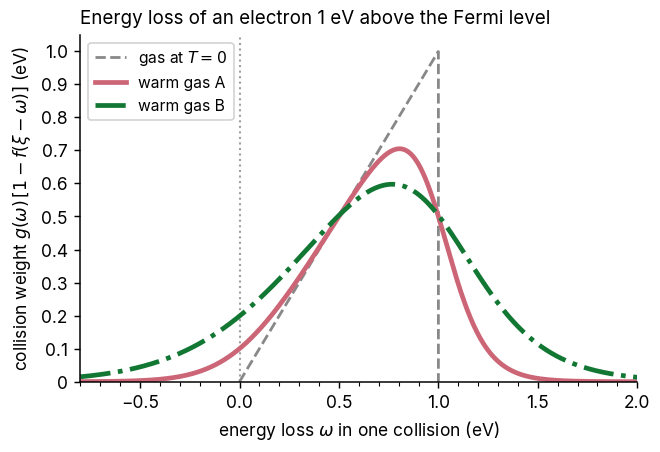

The two coloured curves belong to uniform electron gases at different temperatures, which the legend withholds. Each can be recovered from a single height.

A hot electron at energy $\xi=1$ eV above the Fermi level gives up energy $\omega$ by lifting a gas electron from $E$ to $E+\omega$. With $f$ the Fermi function and $T$ measured in energy units ($k_B=1$), the weight of such pairs in this low-energy model is

$$g(\omega)=\int dE\,f(E)\,[1-f(E+\omega)]=\frac{\omega}{1-e^{-\omega/T}} .$$

The plotted height is $g$ times $1-f(\xi-\omega)$, the chance that the hot electron's final state is empty.

Now follow the dotted line at $\omega=0$. A collision there needs a filled and an empty state at the same energy. The cold gas has none, and the grey line starts from zero. A warm gas has them in a layer around the Fermi level, and the limit of the formula is $g(0)=T$. The final state at $\xi$ is empty to better than one percent for both curves, so **the height on the dotted line is the temperature**, in electronvolts. Read it for the green curve and multiply by 11 600 K/eV.

The far side of the peak offers an independent check. At $\omega=1.2$ eV, $g\approx\omega$, and the height is nearly $\omega/(1+e^{(\omega-\xi)/T})$. The salmon curve stands at about 0.14 eV, so

$$e^{0.2\,\text{eV}/T}\approx\frac{1.2}{0.14}-1\approx7.6,\qquad T\approx\frac{0.2\ \text{eV}}{\ln 7.6}\approx0.10\ \text{eV},$$

which its height on the dotted line confirms.

Not every height is a thermometer. Near the two crossings of the coloured curves, temperature drops out. At $\omega=\xi$ the final state is half empty, whatever $T$ is. At $\omega=\xi/2$ the extra pairs and the partly filled final states compensate:

$$\frac{\xi/2}{(1-e^{-\xi/2T})(1+e^{-\xi/2T})}=\frac{\xi/2}{1-e^{-\xi/T}}\approx\frac{\xi}{2}.$$